# The Olsen correction

**Premises and notation.** Let $H$ be a Hermitian $n\times n$ matrix, $n\ge 3$, in an orthonormal basis. Its eigenvalues are $\lambda=\lambda_0<\lambda_1\le\dots\le\lambda_{n-1}$, its orthonormal eigenvectors are $u_i$, and the state sought is $u=u_0$. A dagger denotes the conjugate transpose. A scalar added to a matrix is understood to multiply the identity, and $\|\cdot\|$ is the Euclidean norm or the matrix norm it induces. For a trial vector with $x^\dagger x=1$ define

$$\theta=x^\dagger Hx,\qquad r=(H-\theta)x,\qquad Q=1-xx^\dagger. \tag{1}$$

Then $x^\dagger r=\theta-\theta=0$, so the residual $r$ lies in the space $x^\perp$ onto which $Q$ projects. We take $r\ne0$. The preconditioner $M$ is a Hermitian matrix that stands in for $H$ when linear systems are solved. Write

$$K=M-\theta,\qquad V=H-M,\qquad s=x^\dagger K^{-1}x. \tag{2}$$

Unless stated otherwise, $K$ is invertible and $s\neq0$. The second condition is a separate premise, because $K$ may be indefinite. Davidson's correction is defined as $t_D=-K^{-1}r$.

**1. Where the term $\varepsilon x$ comes from.** Expand $x=\sum_i c_iu_i$, suppose $c_0\ne0$, and define the error angle by $\cos\varphi=|c_0|$. An eigenvector can be multiplied by any nonzero factor. Choose the factor so that the overlap with $x$ is 1. The eigenvector then reads $x+t_*$, with $x^\dagger t_*=0$ and $\|t_*\|=\tan\varphi$. Orthogonality of the correction is therefore a choice of normalisation.

Subtracting $\theta(x+t_*)$ from both sides of $H(x+t_*)=\lambda(x+t_*)$ gives

$$(H-\theta)t_*=-r+(\lambda-\theta)x+(\lambda-\theta)t_*. \tag{3}$$

To order the terms, insert the expansion of $x$ into $\theta$:

$$\theta-\lambda=\sum_{i\ge1}|c_i|^2(\lambda_i-\lambda)\le(\lambda_{n-1}-\lambda)\sin^2\varphi. \tag{4}$$

The last term of (3) is thus of third order in $\varphi$, and we drop it. The term $(\lambda-\theta)x$ is of second order, yet it has to stay. The inverse of $H-\theta$, where it exists, multiplies the $u$ component by $1/(\lambda-\theta)$, so this term contributes $c_0u$, a vector of order one, to the solution.

Now replace $H$ by $M$ on the left of (3), and replace the unknown shift $\lambda-\theta$ by a free parameter $\varepsilon$:

$$(M-\theta)t=-r+\varepsilon x,\qquad x^\dagger t=0. \tag{5}$$

These are $n+1$ linear equations for the $n$ components of $t$ and for $\varepsilon$. Davidson's correction results from setting $\varepsilon=0$ and giving up the constraint.

**2. How the constraint fixes $\varepsilon$.** The first equation of (5) gives $t=-K^{-1}r+\varepsilon K^{-1}x$. Multiplying by $x^\dagger$ turns the constraint into $0=-x^\dagger K^{-1}r+\varepsilon s$. Since $s\ne0$, the solution is unique:

$$\boxed{\,t=-(M-\theta)^{-1}(r-\varepsilon x),\qquad \varepsilon=\frac{x^\dagger(M-\theta)^{-1}r}{x^\dagger(M-\theta)^{-1}x}\,} \tag{6}$$

This is the Olsen correction. It takes two solutions with $K$, where $t_D$ takes one, and no further product with $H$. For a diagonal $M$,

$$\varepsilon=\frac{\sum_j x_j^*\,r_j/(M_{jj}-\theta)}{\sum_j|x_j|^2/(M_{jj}-\theta)}.$$

One pass over the components accumulates both sums and a second pass forms $t$, so $K^{-1}x$ need not be stored.

**3. What happens at $M=H$.** Because $H-\theta=K+V$, the residual is $r=Kx+Vx$. Substitution into the two corrections gives

$$t_D=-x-K^{-1}Vx,\qquad x+t=K^{-1}(\varepsilon-V)x. \tag{7}$$

The part $-x$ of $t_D$ is already in the search space. Whatever is new in $t_D$ comes from $V$, the error of the preconditioner. At $M=H$ we have $V=0$, hence $t_D=-x$ and $Qt_D=0$: the search space does not grow.

In the same case $K^{-1}r=x$, so the numerator of $\varepsilon$ is 1 and $\varepsilon=1/s$. Then

$$t=-x+\frac{(H-\theta)^{-1}x}{x^\dagger(H-\theta)^{-1}x}. \tag{8}$$

Olsen's correction adds the inverse-iteration vector $(H-\theta)^{-1}x$ to the search space. Since the shift is the Rayleigh quotient, $x\to x+t$ is a step of Rayleigh quotient iteration.

Its rate follows from the new coefficients, which are proportional to $c_i/(\lambda_i-\theta)$. For $\lambda<\theta<\lambda_1$, every denominator with $i\ge1$ is at least $\lambda_1-\theta$. The new error angle therefore obeys

$$\tan\varphi'\le\frac{\theta-\lambda}{\lambda_1-\theta}\tan\varphi\le\frac{\lambda_{n-1}-\lambda}{\lambda_1-\theta}\sin^2\varphi\,\tan\varphi, \tag{9}$$

where the second step uses (4). The bound is cubic in $\varphi$.

**4. Why orthogonalising $t_D$ afterwards gives a different vector.** Write (6) as $t=-Gr$, with the Hermitian matrix

$$G=K^{-1}-\frac{K^{-1}xx^\dagger K^{-1}}{s}. \tag{10}$$

Direct multiplication gives $Gx=0$, so $G=QGQ$. It also gives $GK=1-K^{-1}xx^\dagger/s$, so $GKz=z$ for every $z\in x^\perp$. Thus $G$ is the inverse of $QKQ$ on $x^\perp$: Olsen's correction projects first and then inverts.

The orthogonalised Davidson correction, $Qt_D=-QK^{-1}Qr$, inverts first and then projects. With $w=QK^{-1}x$, multiplying (10) by $Q$ on both sides yields

$$QK^{-1}Q=G+\frac{ww^\dagger}{s},\qquad Qt_D=t-\varepsilon w, \tag{11}$$

because $w^\dagger r=x^\dagger K^{-1}r=\varepsilon s$. The two operators differ by a term of rank at most one, and the two corrections coincide precisely when $\varepsilon w=0$.

Applying $Q$ to (5) eliminates $\varepsilon$ and leaves

$$Q(M-\theta)Q\,t=-r,\qquad t\in x^\perp. \tag{12}$$

This is the Jacobi–Davidson correction equation with $M$ in place of $H$. Conversely, a solution of (12) solves (5) with $\varepsilon=x^\dagger Kt$. Form (12) requires no more than that $QKQ$ be invertible on $x^\perp$, so it can define $t$ when $K$ is singular. For instance, if $\theta$ is a simple eigenvalue of $M$ with eigenvector $x$, then (12) has a unique solution, and $\varepsilon=0$.

**5. What a step with two basis vectors does.** Let $q$ be the unit vector along $t$ or along $Qt_D$, the latter supposed nonzero. Put $a=q^\dagger Hq-\theta$ and $\beta=r^\dagger q=x^\dagger Hq$. Equations (5) and (11) give

$$r^\dagger t=-r^\dagger Gr=-t^\dagger Kt,\qquad r^\dagger Qt_D=-r^\dagger Gr-|\varepsilon|^2s. \tag{13}$$

Both are real, so $\beta$ is real. The energy of $x\cos\chi+q\sin\chi$ is $\theta+\beta\sin2\chi+a\sin^2\chi$. For $a>0$ its minimum, the Rayleigh–Ritz solution in the plane of $x$ and $q$, lies at

$$\chi=-\frac12\arctan\frac{2\beta}{a},\qquad \theta'=\theta+\frac a2-\sqrt{\frac{a^2}{4}+\beta^2}. \tag{14}$$

By Cauchy's interlacing theorem, the trace $2\theta+a$ of $H$ in this plane is at least $\lambda_0+\lambda_1$. The condition $a>0$ is therefore met whenever $\theta<(\lambda_0+\lambda_1)/2$.

The energy falls if $\beta\ne0$. If $K$ is positive definite on $x^\perp$, the first relation in (13) gives $\beta<0$, so Olsen's step lowers the energy. Under the same condition on $K$, we have $r^\dagger Gr>0$, so the two terms in Davidson's expression have opposite signs when $s<0$ and $\varepsilon\ne0$. At $M=H$ they cancel, since $Qt_D=0$.

Restarting from the new vector after each step requires storage for $x$, $Hx$, $q$ and $Hq$. The new $Hx$ is $Hx\cos\chi+Hq\sin\chi$, so each step takes one product with $H$.

**6. How the error of $M$ sets the rate.** Write $x\propto u+e$ with $u^\dagger e=0$, and let $e\to0$ at fixed $H$ and $M$. In this comment and the next, $K$, $Q$ and $G$ are evaluated at $x=u$, $\theta=\lambda$, and $K=M-\lambda$ is taken to be positive definite. With $A=H-\lambda$, the leading terms are $r=Ae$ and $\theta-\lambda=e^\dagger Ae$. Adding $\alpha$ times the correction to $x$ changes the error to

$$e'=(1-\alpha BA)e+O(\|e\|^2), \tag{15}$$

where $B=G$ for Olsen and $B=QK^{-1}Q$ for Davidson. For Olsen's correction with $\alpha=1$, the relations $A=K+V$ and $GKe=e$ reduce this to

$$e'=-GVe+O(\|e\|^2). \tag{16}$$

The linear term vanishes with $V$.

To include the optimisation (14), note that $A$ and both choices of $B$ are positive definite on $u^\perp$. Hence $BA$ is self-adjoint there in the inner product $y^\dagger Az$, and has positive eigenvalues $b_i$ between a smallest one $b_-$ and a largest one $b_+$. Let $p_i$ be the fraction of $e^\dagger Ae$ carried by the $i$th eigenvector. A step multiplies the energy error by $\sum_ip_i(1-\alpha b_i)^2$. The choice $\alpha=2/(b_++b_-)$ makes every $|1-\alpha b_i|$ at most

$$\rho=\frac{b_+-b_-}{b_++b_-}, \tag{17}$$

and the optimal $\alpha$ does at least as well. Minimising over $\alpha$ gives the factor $1-(\sum_ip_ib_i)^2/\sum_ip_ib_i^2$. For $p_\pm=b_\mp/(b_++b_-)$ this equals $\rho^2$. To leading order, $\rho^2$ is therefore the worst-case factor by which one step multiplies the energy error.

For Olsen's correction, $GAe=be$ implies $Ae=b\,QKe$, and so

$$\frac1b=\frac{e^\dagger Ke}{e^\dagger Ae}=1-\frac{e^\dagger Ve}{e^\dagger Ae}.$$

On $u^\perp$ we have $e^\dagger Ae\ge(\lambda_1-\lambda)\|e\|^2$. Every $1/b$ thus lies within $v=\|V\|/(\lambda_1-\lambda)$ of 1. For $v<1$ it follows that $b_+/b_-\le(1+v)/(1-v)$, which is equivalent to

$$\rho_O\le\frac{\|V\|}{\lambda_1-\lambda}. \tag{18}$$

**7. Why Davidson's correction has no bound like (18).** Suppose the basis splits into two classes, with $M$ acting within each class and $V$ connecting one class to the other. Let $S$ be diagonal, equal to $+1$ on the first class and $-1$ on the second. Then $SMS=M$ and $SVS=-V$. Suppose also that $Vu\ne0$.

These premises make $M-\lambda$ positive definite. A lowest eigenvector $m$ of $M$ can be chosen within one class, so $m^\dagger Vm=0$ and its eigenvalue is $\mu=m^\dagger Hm\ge\lambda$. Equality would make $m$ proportional to $u$ and give $Vu=(H-M)u=0$. Hence $\mu>\lambda$.

The matrix $K^{-1}A=1+K^{-1}V$ is similar to $K^{-1/2}AK^{-1/2}$. Its eigenvalues are therefore nonnegative, with a simple zero belonging to $u$. Moreover,

$$S(K^{-1}A)S=1-K^{-1}V=2-K^{-1}A,$$

so its spectrum is symmetric about 1. The zero is paired with a largest eigenvalue 2, whose eigenvector is $Su$. The other $n-2$ eigenvalues are also symmetric about 1, so the smallest of them is at most 1.

Since $Au=0$, the matrix $K^{-1}A$ is block triangular with respect to $u$ and $u^\perp$, and its block on $u^\perp$ is $QK^{-1}QA$. Its nonzero eigenvalues are thus Davidson's $b_i$, and

$$b_+=2,\qquad b_-\le1,\qquad \rho_D=\frac{2-b_-}{2+b_-}\ge\frac13. \tag{19}$$

This holds however small the nonzero $V$ is. With $\alpha=1$, the error component along $QSu$ is multiplied by $1-b_+=-1$: it changes sign and does not shrink.

**8. Illustration: a model CASCI of Cr₂ with four stored vectors.** Model the two $\pi$ bonds ($j=1,2$) and the two $\delta$ bonds ($j=3,4$) of Cr₂ by a complete active space of eight electrons in eight orbitals, with one bonding and one antibonding orbital per bond. Let $N_j$ be half the number of electrons in the antibonding orbital of bond $j$. Let $X_j$ move an electron pair between the two orbitals of that bond, in either direction, with matrix element 1. The model Hamiltonian is

$$H=\sum_{j=1}^4\left(\Delta_jN_j+k_jX_j\right)+J\sum_{j<l}N_jN_l. \tag{20}$$

The assumed parameters are the pair excitation energies $\Delta_\pi$ = 6 eV and $\Delta_\delta$ = 2 eV, the pair couplings $k_\pi$ = 0.5 eV and $k_\delta$ = 1 eV, and the interaction $J$ = 0.2 eV. All results below belong to this model.

The 16 determinants in which each bond holds one pair, in either of its orbitals, span an invariant subspace of (20), and we work in it. Diagonalisation gives $\lambda$ = −0.906 eV and $\lambda_1$ = 1.92 eV.

Take $V=k_\pi(X_1+X_2)$. Then $M=H-V$ consists of four $4\times4$ blocks, one for each occupation pattern of the $\pi$ bonds, and its lowest eigenvalue is $\mu$ = −0.824 eV. The premises of comment 7 hold with $S=(-1)^{N_1+N_2}$.

Start from the determinant with all bonding orbitals filled. It has $\theta=0$, below $(\lambda_0+\lambda_1)/2$, so (14) applies at this and every later step. Repeating (14) with each correction, at one product with $H$ per step, gives these energy errors:

| Step | Davidson, $\theta-\lambda$ (eV) | Olsen, $\theta-\lambda$ (eV) |
|---|---|---|
| 0 | 0.906 | 0.906 |
| 1 | 0.821 | 0.027 |
| 2 | 0.741 | 2.5 × 10⁻⁴ |
| 3 | 0.681 | 3.0 × 10⁻⁶ |
| 4 | 0.624 | 4.6 × 10⁻⁸ |
| 5 | 0.581 | 8.6 × 10⁻¹⁰ |

Equation (7) accounts for the first step. There $Qt_D=-K^{-1}Vx$ consists of determinants with one $\pi$ pair excited. A determinant with a single $\delta$ pair excited and no other excitation receives zero amplitude, although $H$ couples it to $x$ through $k_\delta$. Olsen's term $\varepsilon K^{-1}x$, with $\varepsilon$ = −1.31 eV, supplies that component. With the coefficient of the starting determinant taken positive, the amplitude after one Olsen step is −0.350, against −0.350 in $u$.

All tabulated Davidson energies lie above $\mu$, so $M-\theta$ is still indefinite in that run. The Olsen energies lie below $\mu$ from the first step on.

Near the solution, (17) gives $\rho_O$ = 0.150, within the bound 0.354 set by (18), and $\rho_D$ = 0.403. The fifth Olsen step multiplies the energy error by 0.019, to be compared with the leading-order worst case $\rho_O^2$ = 0.022. Dividing $k_\pi$ by 10 brings $H$ ten times closer to the same $M$. This lowers $\rho_O$ to 0.0152, whereas $\rho_D$ becomes 0.340 and stays above the limit 1/3 of (19).

Olsen's $\rho_O$ falls almost in proportion to $k_\pi$ and stays below the bound (18), while Davidson's $\rho_D$ levels off at 1/3 as $H$ approaches $M$. Both factors are calculated from (17) and plotted against $k_\pi=\|V\|/2$ on logarithmic axes. The preconditioner is held fixed, with $\Delta_\pi$ = 6 eV, $\Delta_\delta$ = 2 eV, $k_\delta$ = 1 eV and $J$ = 0.2 eV.

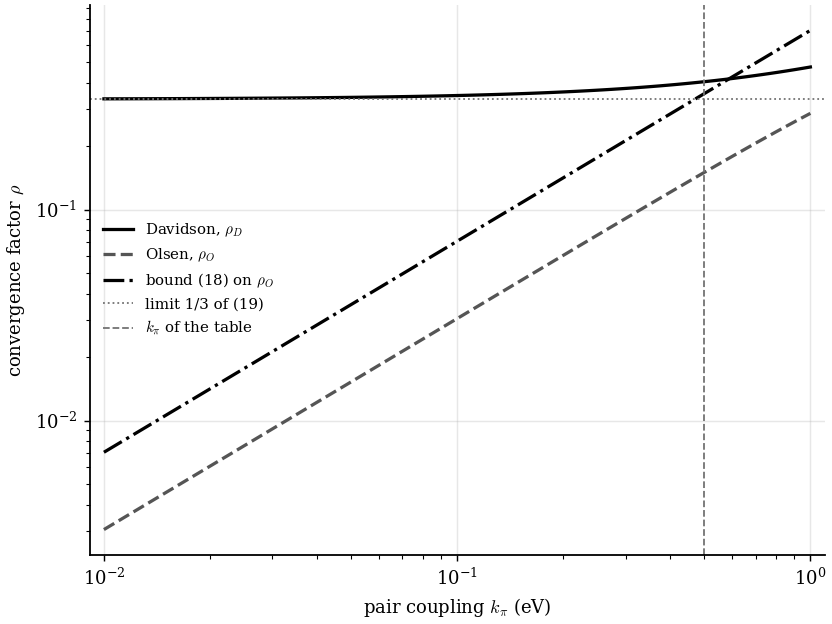

